## Timing errors in a cyclic metal recess

A molybdenum line is recessed in cycles. In each cycle an oxidant converts the top of the metal to oxide, and an ammonia solution then strips the oxide. The process is treated here as a model with the following premises.

- Oxidation for a time $t$, starting from bare metal, consumes a metal depth
$$d(t)=d_0\ln\!\left(1+\frac{t}{\tau}\right),\qquad t>0,$$
with constants $d_0>0$ and $\tau>0$ that are the same in every cycle.
- The strip is perfectly selective and complete: it removes all of the oxide and none of the metal, so every oxidation starts from bare metal.
- The intended oxidation time is $t$ in each of $N$ cycles. The actual time is $(1+\varepsilon)t$, with the same $\varepsilon>-1$ in every cycle.

The depth $d$ counts metal consumed, not oxide formed. The intended recess is $D=Nd(t)$, and $\delta D$ denotes the actual recess minus the intended one. With the abbreviations
$$x=\frac{t}{\tau},\qquad p=\frac{x}{1+x}=\frac{t}{t+\tau},$$
the result to be derived is
$$\frac{\delta D}{D}=S\,\varepsilon+O(\varepsilon^2),\qquad S=\frac{t/(t+\tau)}{\ln(1+t/\tau)},\qquad 0<S<1 .$$
The fractional timing error is multiplied by $S$, and at fixed $t$ this factor does not depend on $N$.

## First derivation: factoring the logarithm

This route compares the recess at two oxidation times and uses no rate equation.

**Step 1: the error in closed form.** Each cycle starts from bare metal and runs for $(1+\varepsilon)t$, so each contributes the same depth. The recess error is
$$\delta D=Nd_0\left[\ln(1+x+\varepsilon x)-\ln(1+x)\right].$$
The first argument factors as
$$1+x+\varepsilon x=(1+x)\left(1+\frac{\varepsilon x}{1+x}\right)=(1+x)(1+p\varepsilon).$$
The logarithm of the product is a sum, and the term $\ln(1+x)$ cancels:
$$\delta D=Nd_0\ln(1+p\varepsilon).$$
Division by $D=Nd_0\ln(1+x)$ removes both $N$ and $d_0$:
$$\frac{\delta D}{D}=\frac{\ln(1+p\varepsilon)}{\ln(1+x)} .$$
No expansion has been made, so the independence of $N$ holds for every $\varepsilon>-1$, not just for small errors.

**Step 2: bounds on the logarithm.** For $y>-1$,
$$\frac{y}{1+y}\le\ln(1+y)\le y .$$
To prove this, write $\ln(1+y)=\int_0^y dz/(1+z)$. For $y>0$ the integrand lies between $1/(1+y)$ and $1$, and the interval has length $y$, which gives both bounds. For $-1<y<0$,
$$\ln(1+y)=-\int_y^0\frac{dz}{1+z}.$$
Here the integrand lies between $1$ and $1/(1+y)$, and the interval has length $-y$. The integral therefore lies between $-y$ and $-y/(1+y)$. Reversing its sign gives the same two bounds. At $y=0$ all three expressions vanish.

**Step 3: the small-error limit.** Because $0<p<1$ and $\varepsilon>-1$, the choice $y=p\varepsilon$ is allowed. Division of the bounds by the positive number $\ln(1+x)$ gives, with $S=p/\ln(1+x)$,
$$\frac{S\varepsilon}{1+p\varepsilon}\le\frac{\delta D}{D}\le S\varepsilon .$$
Subtraction from $S\varepsilon$ bounds the error of the linear formula:
$$0\le S\varepsilon-\frac{\delta D}{D}\le\frac{S\,p\,\varepsilon^2}{1+p\varepsilon}.$$
The right-hand side is of second order in $\varepsilon$. Hence $\delta D/D=S\varepsilon+O(\varepsilon^2)$, with
$$S=\frac{x/(1+x)}{\ln(1+x)}=\frac{t/(t+\tau)}{\ln(1+t/\tau)} .$$

**Step 4: the factor is below one.** For $x>0$ the integrand of $\ln(1+x)=\int_0^x dz/(1+z)$ exceeds $1/(1+x)$ everywhere except at the upper end. Therefore $\ln(1+x)>x/(1+x)$, which is $S<1$. Both numerator and denominator of $S$ are positive, so $S>0$. This completes the first derivation.

The bounds also fix the sense of the curvature. An overrun adds no more recess than the linear formula states, and an underrun of the same size removes at least as much as that formula states.

## Second derivation: growth of the error with depth

This route starts from a rate law and follows the sensitivity of the consumed depth while the oxide grows. The logarithmic time law is not used as an input; it appears at the end, when depth is converted to time.

**Step 1: the rate law.** Let $h$ be the metal depth consumed since the last strip. Its rate of increase is taken to depend on $h$ alone:
$$\frac{dh}{dt'}=r(h),\qquad r(h)=\frac{d_0}{\tau}\,e^{-h/d_0},\qquad h(0)=0 .$$
Here $t'$ is the time elapsed in the oxidation step. The oxide formed by earlier growth slows later growth, since $r'(h)=-r(h)/d_0<0$.

**Step 2: a fixed interval for all errors.** Set $t'=(1+\varepsilon)t\,s$. The step then runs from $s=0$ to $s=1$ for every $\varepsilon$, and the timing error moves from the end point into the equation:
$$\frac{dh}{ds}=(1+\varepsilon)\,t\,r(h),\qquad h(s=0)=0 .$$
The right-hand side is smooth in $h$ and $\varepsilon$, so the solution is differentiable with respect to $\varepsilon$.

**Step 3: the sensitivity equation.** Define
$$\eta(s)=\left.\frac{\partial h}{\partial\varepsilon}\right|_{\varepsilon=0}.$$
Differentiating the equation of Step 2 with respect to $\varepsilon$ and then setting $\varepsilon=0$ gives
$$\frac{d\eta}{ds}=t\,r(h)+t\,r'(h)\,\eta,\qquad \eta(0)=0 .$$
The first term is the extra growth caused by the stretched clock. The second is the feedback: a film that is already too thick grows more slowly.

**Step 4: depth as the independent variable.** At $\varepsilon=0$ the depth obeys $dh/ds=t\,r(h)>0$, so $h$ increases with $s$ and can replace it. Division of the two equations gives
$$\frac{d\eta}{dh}=1+\frac{r'(h)}{r(h)}\,\eta=1-\frac{\eta}{d_0},\qquad \eta(h=0)=0 .$$
The time has dropped out. Multiplication by $e^{h/d_0}$ turns the equation into
$$\frac{d}{dh}\left(\eta\,e^{h/d_0}\right)=e^{h/d_0}.$$
Integration from $0$ to $h$ yields
$$\eta(h)=d_0\left(1-e^{-h/d_0}\right).$$
The sensitivity rises from zero and stays below $d_0$, however deep the oxidation goes.

**Step 5: the strip as a reset.** Let $d$ be the depth consumed in one intended cycle. The strip returns $h$ to zero whatever its value was at the end of oxidation. The starting value of the next cycle therefore does not depend on $\varepsilon$, and $\eta$ also returns to zero. Every cycle adds $d$ to the recess and $\eta(d)$ to its sensitivity:
$$D=Nd,\qquad \left.\frac{\partial(\delta D)}{\partial\varepsilon}\right|_{\varepsilon=0}=N\eta(d).$$
The factor is their ratio. With $u=d/d_0$,
$$S=\frac{\eta(d)}{d}=\frac{1-e^{-u}}{u} .$$
The cycle number cancels because depth and sensitivity accumulate in the same proportion.

**Step 6: conversion to time.** The intended time needed to consume the depth $d$ follows from the rate law:
$$t=\int_0^d\frac{dh}{r(h)}=\frac{\tau}{d_0}\int_0^d e^{h/d_0}\,dh=\tau\left(e^{d/d_0}-1\right).$$
Thus $e^u=1+t/\tau$ and $u=\ln(1+t/\tau)$. Furthermore,
$$1-e^{-u}=1-\frac{\tau}{t+\tau}=\frac{t}{t+\tau}.$$
Insertion into the result of Step 5 gives
$$S=\frac{t/(t+\tau)}{\ln(1+t/\tau)} .$$

**Step 7: size and trend.** The depth form can be written as an average,
$$S=\int_0^1 e^{-uz}\,dz .$$
For $u>0$ the integrand lies between $0$ and $1$ and is below $1$ for $z>0$, so $0<S<1$. For each $z>0$ it decreases as $u$ increases, so $S$ decreases with $u$, and hence with $t/\tau$. It tends to $1$ as $u\to0$ and to $0$ as $u\to\infty$. This completes the second derivation.

The sensitivity equation also shows where the suppression comes from. For a constant rate, $r'=0$, it becomes $d\eta/dh=1$, so that $\eta=h$ and the factor is $1$. The reduction below $1$ is produced by the feedback term.

The factor $S$ is plotted against the time ratio $t/\tau$, the only parameter on which it depends, with the constant-rate value $1$ for comparison. For the logarithmic law it lies close to $1$ when $t$ is much shorter than $\tau$, has fallen to 0.721 at $t=\tau$, and continues to fall for longer oxidations.

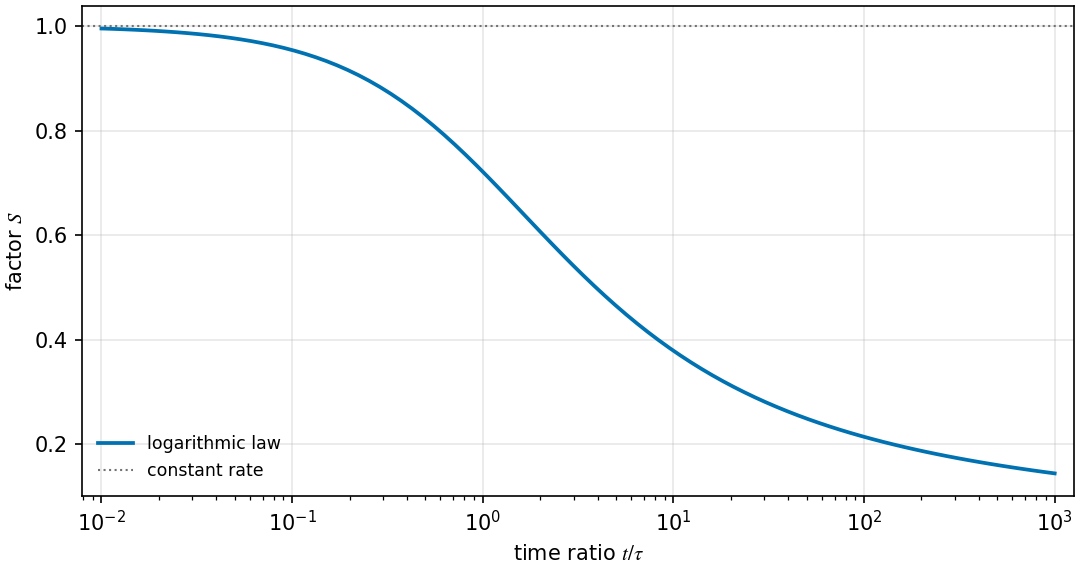

## Consequences for a model recess

Take a model metal line with assumed parameters $d_0=$ 0.5 nm and $\tau=$ 2 s. The recipe has $N=$ 20 cycles of $t=$ 30 s oxidation each. Then $t/\tau=$ 15, each cycle removes 1.39 nm, and the intended recess is 27.7 nm. The suppression factor is $S=$ 0.338.

Let every oxidation run 5 % too long. The linear formula gives a recess error of 1.69 %, and the closed form of the first derivation gives 1.65 %, or 0.458 nm. If every oxidation is instead 5 % too short, the closed form gives −1.73 %. The underrun changes the recess more than the overrun does, as the bounds require. At a constant removal rate, the same overrun would add 1.39 nm.

**Fixed time and fixed recess are different comparisons.** At fixed $t$, adding cycles leaves $S$ unchanged and increases $D$. At fixed $D$, adding cycles shortens each of them, since
$$u=\frac{D}{Nd_0}.$$
A larger $N$ then gives a smaller $u$ and a larger $S$. The total oxidation time, without the strips, is
$$Nt=N\tau(e^u-1)=\frac{\tau D}{d_0}\,\frac{e^u-1}{u}=\frac{\tau D}{d_0}\int_0^1e^{uz}\,dz ,$$
which increases with $u$. Better suppression at a given recess is therefore paid for with oxidation time. For the recess above and an overrun of 5 %, the model gives:

| Cycles $N$ | Time per cycle (s) | Total oxidation time (s) | $S$ | Linear recess error (nm) |
|---:|---:|---:|---:|---:|
| 10 | 510 | 5100 | 0.180 | 0.249 |
| 20 | 30 | 600 | 0.338 | 0.469 |
| 40 | 6 | 240 | 0.541 | 0.750 |

**Choosing the cycle number.** Suppose the factor must not exceed a target $S_*$ with $0<S_*<1$. Since $S$ decreases with $u$, the condition is $u\ge u_*$, where $1-e^{-u_*}=S_*u_*$. Setting $v=u_*-1/S_*$ turns this equation into
$$v\,e^v=-\frac{e^{-1/S_*}}{S_*}.$$
The root $v=-1/S_*$ corresponds to $u_*=0$ and is discarded. The other root lies on the principal branch $W_0$ of the Lambert function, defined by $W_0(z)e^{W_0(z)}=z$ and $W_0\ge-1$. Hence
$$u_*=\frac1{S_*}+W_0\!\left(-\frac{e^{-1/S_*}}{S_*}\right),\qquad N\le\frac{D}{d_0u_*}.$$
For $S_*=$ 0.25 this gives $u_*=$ 3.92. The recess of 27.7 nm may then be divided into at most 14 cycles, each with an oxidation time of 103 s at that number.

**Errors in the kinetic constants.** The depth depends on $t$ and $\tau$ through their ratio alone. A small common fractional error in $\tau$ is therefore multiplied by $-S$. A fractional error in $d_0$ passes to the recess with factor $1$, because $D$ is proportional to $d_0$. The logarithmic law suppresses small common errors of the clock and of $\tau$, but not errors of $d_0$.

## What each route assumes

**Premises of both routes.** Both take $d_0$, $\tau$ and $\varepsilon$ to be the same in every cycle, the number of cycles to be free of error, and the strip to be complete and perfectly selective. Neither needs a value for $d_0$, which cancels from $S$.

**The first route** assumes the logarithmic depth law at the intended and actual oxidation times. For the small-error limit, it must hold on an interval of times around $t$. The route makes no statement about how the film grew before that interval. In return for this closed form it gives finite errors and a bound on the linear formula.

**The second route** assumes a rate law that holds at every depth from $0$ to $d$ and depends on depth alone. A rate with an explicit dependence on elapsed time would add a term to the sensitivity equation. The route gives the first-order factor, and it also describes films that do not start from zero thickness.

The shared premises can be tested by relaxing them one at a time.

*The same error in every cycle.* Let the errors $\varepsilon_k$ instead be independent, with mean zero and standard deviation $\sigma$. To first order $\delta D=\eta(d)\sum_k\varepsilon_k$. The variances add, so the standard deviation of $\delta D$ is $\sqrt N\,\eta(d)\,\sigma$. Division by $D=Nd$ gives a fractional standard deviation $S\sigma/\sqrt N$. The independence of $N$ thus belongs to the common error.

*Perfect selectivity.* Let the strip also remove a metal depth $a$ per cycle, proportional to the strip time, and let the strip time carry the same fractional error $\varepsilon$. The intended recess becomes $N(d+a)$, and its first-order error is $N(Sd+a)\varepsilon$. The factor becomes
$$S_a=\frac{Sd+a}{d+a}=S+\frac{(1-S)\,a}{d+a}>S .$$
It is still independent of $N$, but the metal lost in the strip carries its timing error in full.

*Complete removal of the oxide.* Let each strip leave oxide equivalent to a metal depth $b$, with $0<b<d$ and $b$ independent of $\varepsilon$. The first cycle starts from bare metal and the later ones from $h=b$. Integrating the rate law from $b$ shows that a later cycle consumes
$$d_b=d_0\ln(1+x_b),\qquad x_b=x\,e^{-b/d_0}.$$
Writing $S(x)$ for the factor at time ratio $x$, the factor for the metal consumed in $N$ cycles is
$$S_N=\frac{d\,S(x)+(N-1)\,d_b\,S(x_b)}{d+(N-1)\,d_b} .$$
This is a weighted mean of $S(x)$ and the larger value $S(x_b)$. The weight of the later cycles grows with $N$, so $S_N$ rises from $S(x)$ towards $S(x_b)$. With $b=0$ the two values coincide and the dependence on cycle number disappears.